# A smaller time step, a worse potential: notes on a wrong attempt

The attempt recorded here is **wrong**. It assumes that a smaller time step always improves a potential inverted from a density, and it ends with a force of the wrong sign.

## Model and iteration

I use atomic units and two Kohn–Sham electrons in a one-dimensional singlet, sharing the orbital $\varphi=\sqrt{n/2}\,e^{iS}$. The initial state is known, $n>0$, and no current enters from infinity. The real and imaginary parts of the Schrödinger equation give the analytic inversion

$$v=\frac{\partial_x^2\sqrt n}{2\sqrt n}-\frac{u^2}{2}-\partial_tS,\qquad u=\partial_xS=-\frac1n\int_{-\infty}^x\partial_tn\,dx'.\tag{1}$$

My model target is a moving Gaussian of assumed unit width,

$$n=\frac{2}{\sqrt\pi}\,e^{-(x-X)^2},\qquad X=F\,(t-\sin t),$$

with an assumed ramp rate $F$ = 0.1. Here $u=\dot X$, and (1) gives $v=x^2/2-Ftx$ up to a function of time. The system starts at rest in the oscillator ground state.

Differentiating the continuity equation in time and eliminating $\partial_tu$ with (1) gives the force balance

$$\partial_t^2n=\partial_x(n\,\partial_xv)+q[v],\qquad q=\partial_x^2\Big(nu^2-\frac n4\,\partial_x^2\ln n\Big).$$

Let a trial potential $v^k$ produce the density $n^k$ from the initial state. The fixed-point iteration defines the next potential by $-\partial_x(n\,\partial_xv^{k+1})=q[v^k]-\partial_t^2n$. Inserting $q[v^k]=\partial_t^2n^k-\partial_x(n^k\partial_xv^k)$ turns this into

$$-\partial_x\big[n\,\partial_x(v^{k+1}-v^k)\big]=\partial_t^2(n^k-n)-\partial_x\big[(n^k-n)\,\partial_xv^k\big].\tag{2}$$

I take one step of length $\tau$, with the trial potential constant in time. Both densities share their value and first time derivative at $t=0$. The last term of (2) therefore vanishes there, and the second derivative of $n^k-n$ is $2/\tau^2$ times its final value, to leading order in $\tau$. With $\delta v=v^{k+1}-v^k$ and $\delta n=n(\tau)-n^k(\tau)$,

$$\delta n=\frac{\tau^2}{2}\,\partial_x(n\,\partial_x\delta v).\tag{3}$$

By the force balance, (3) is also the leading response of the density to $\delta v$, so at this order one update reaches the fixed point.

My grid is $x_i=ih$ with $h$ = 0.2 bohr and the three-point Laplacian. I write $\Delta_iv=v_{i+1}-v_i$ and $\nu_i=\sqrt{n_in_{i+1}}$, with $n_i$ the initial density. For a real initial orbital, $\delta v$ changes the link current $(2/h)\,\mathrm{Im}(\varphi_i^*\varphi_{i+1})$ at the rate $-\nu_i\Delta_i\delta v/h$. Continuity then gives the grid form of (3),

$$\delta n_i=\frac{\tau^2}{2h^2}\big(\nu_i\,\Delta_i\delta v-\nu_{i-1}\,\Delta_{i-1}\delta v\big).\tag{4}$$

I work to leading order in $\tau$ throughout, on the premises $\tau\ll h^2$ and $\tau\,|\Delta_i\delta v|\ll1$.

My reference, and also my starting guess, is (1) at $t=0$ evaluated with the three-point Laplacian. It keeps the sampled initial orbital stationary. The update $\delta v$ is then the deviation from the analytic potential at the start of the step. I measure it on link $m$ by $\mathcal E=|\Delta_m\delta v|$, which is independent of additive constants.

The target at time $\tau$ carries grid-scale noise that conserves particle number: $-\varepsilon$ on site $m$ and $+\varepsilon$ on site $m+1$. I assume $\varepsilon$ = 10⁻¹⁰ electrons per bohr. Unless stated otherwise $m=0$, where $\nu_m$ = 1.11 per bohr.

## The wrong attempt

For clean data, $X\simeq F\tau^3/6$ gives $\delta n_i=x_in_iF\tau^3/3$. Summing (4) over $i\le m$ yields

$$\Delta_m\delta v=-\frac{\gamma Fh\tau}{3},\qquad\gamma=-\frac{2h}{\nu_m}\sum_{i\le m}x_in_i,\tag{5}$$

with $\gamma$ = 1.01. This error vanishes linearly with the step.

**Wrong step.** A smaller step can only help, I argue, so the noise adds no more than a floor independent of $\tau$. I read that floor off the first term of (1). For a locally uniform density, the noise changes $\sqrt n$ on the two sites by the fractions $\mp\varepsilon/(2\nu_m)$, and hence $\Delta_mv$ by $-3\varepsilon/(2\nu_mh^2)$. I conclude

$$\mathcal E_{\rm wrong}=\frac{\gamma Fh\tau}{3}+\frac{3\varepsilon}{2\nu_mh^2}.\tag{W}$$

This falls steadily as $\tau$ shrinks. I choose $\tau$ = 10⁻⁵ and claim an error of 7.09 × 10⁻⁸ hartree. **That answer is wrong.**

## The symptom

I solve (4) with the noisy target and compare with the analytic reference. Errors are in hartree, and the largest step has $\tau/h^2$ = 0.10.

| Step $\tau$ | Error claimed by (W) | Error from solving (4) |
|---|---|---|
| 0.004 | 2.70 × 10⁻⁵ | 2.75 × 10⁻⁵ |
| 0.002 | 1.35 × 10⁻⁵ | 1.53 × 10⁻⁵ |
| 0.001 | 6.76 × 10⁻⁶ | 1.40 × 10⁻⁵ |
| 10⁻⁴ | 6.79 × 10⁻⁷ | 7.24 × 10⁻⁴ |
| 2 × 10⁻⁵ | 1.39 × 10⁻⁷ | 0.0181 |
| 10⁻⁵ | 7.09 × 10⁻⁸ | 0.0723 |

The error first falls and then rises. The last halving of the step multiplies it by 4.00, the signature of a term in $\tau^{-2}$.

At my chosen step the inverted potential difference across the link is −0.0527 hartree, against the analytic 0.0196 hartree. The force points the wrong way. The density residual gives no warning, because (4) makes the update reproduce the noisy target.

## The faulty line

The fault is the second term of (W). Equation (5) describes $\tau\to0$ at $\varepsilon=0$, and I carried its trend over to $\tau\to0$ at fixed $\varepsilon$. The clean signal shrinks as $\tau^3$ and the response to a given potential as $\tau^2$, while the noise stays the same.

My floor is the potential needed to *hold* a static distortion of the density. The initial state contains no such distortion. The potential must *create* it, by moving $\varepsilon h$ electrons across the link, from rest, within the time $\tau$.

## The mended derivation

The sum of (4) over $i\le m$ telescopes for any $\delta n$:

$$\Delta_m\delta v=\frac{2h^2}{\nu_m\tau^2}\sum_{i\le m}\delta n_i.$$

The noise contributes $-\varepsilon$ to this sum on link $m$ and zero on the other links. It thus puts a step into the potential,

$$\Delta_m\delta v_{\rm noise}=-\frac{2\varepsilon h^2}{\nu_m\tau^2}.\tag{6}$$

Grid-scale density noise is amplified by a factor of order $h^2/(n\tau^2)$, which diverges as either the step or the local density goes to zero. The ratio of (6) to my supposed floor is $4h^4/(3\tau^2)$, large under the premise $\tau\ll h^2$.

I check (6) against the analytic inversion. Under a constant $\delta v$ the distortion grows as $\delta n\,(t/\tau)^2$. At $t=0$ this changes neither of the first two terms of (1), but the third gives

$$\partial_x\delta v=-\partial_t\delta u=\frac{2}{n\tau^2}\int_{-\infty}^x\delta n\,dx'.$$

On the noisy link the integral is $-\varepsilon h$, and multiplying by $h$ reproduces (6). The amplification therefore belongs to the inverse problem itself, and further iterations cannot remove it.

Equations (5) and (6) have the same sign, so

$$\mathcal E(\tau)=\frac{\gamma Fh\tau}{3}+\frac{2\varepsilon h^2}{\nu_m\tau^2}.\tag{7}$$

Setting the derivative to zero gives the best step and the least error,

$$\tau_*=\Big(\frac{12\,\varepsilon h}{\gamma F\nu_m}\Big)^{1/3},\qquad\mathcal E_*=\frac{\gamma Fh\tau_*}{2}.$$

Shortening the step helps for $\tau>\tau_*$ and harms for $\tau<\tau_*$. Since $\mathcal E_*\propto\varepsilon^{1/3}$, halving the least error requires eight times less noise.

The balance between the two terms of (7) shows in a plot of the error against the step, drawn beside my claim (W) for the central link with $F$ = 0.1, $h$ = 0.2 bohr and $\varepsilon$ = 10⁻¹⁰ electrons per bohr. The curves nearly agree at the largest steps, but as the step shrinks (7) reaches its minimum $\mathcal E_*$ and then rises as $\tau^{-2}$, while (W) keeps falling. My chosen step, $\tau$ = 10⁻⁵, lies far up the branch dominated by noise.

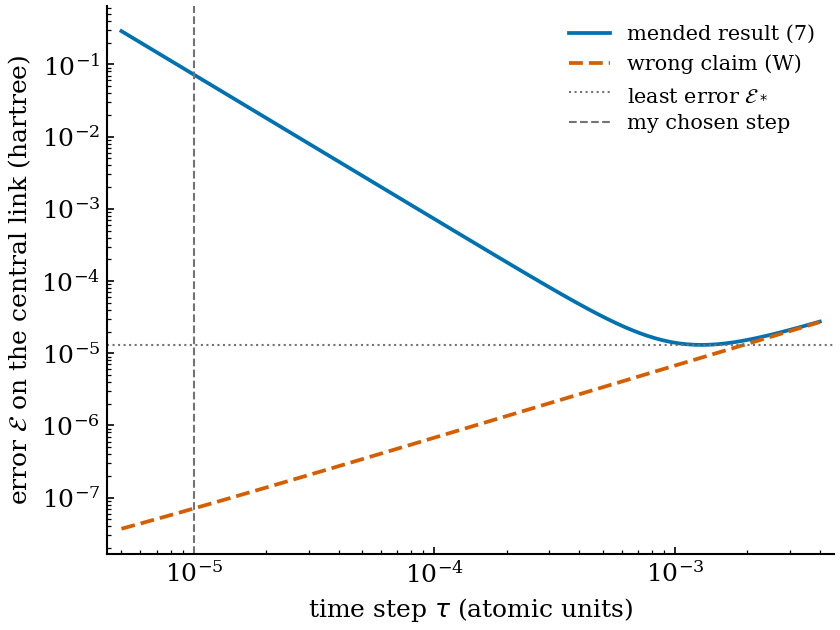

## Size of the error in this model

On the central link, $\tau_*$ = 0.00129 and $\mathcal E_*$ = 1.31 × 10⁻⁵ hartree. My chosen step gives 0.0723 hartree instead. That is 1.0 × 10⁶ times the error I claimed and 5500 times the error at the best step. No step in (7) delivers the claimed accuracy, because even $\mathcal E_*$ exceeds it by a factor of 184.

The same noise costs more in the tail. On the link from $x$ = 3.0 to 3.2 bohr, the density is $\nu_m$ = 7.49 × 10⁻⁵ per bohr. At my chosen step, (6) gives a spurious potential step of magnitude 1070 hartree there, 1.48 × 10⁴ times the central one. With $\tau\,|\Delta_m\delta v_{\rm noise}|$ = 0.011, this result still lies within the premises of (4).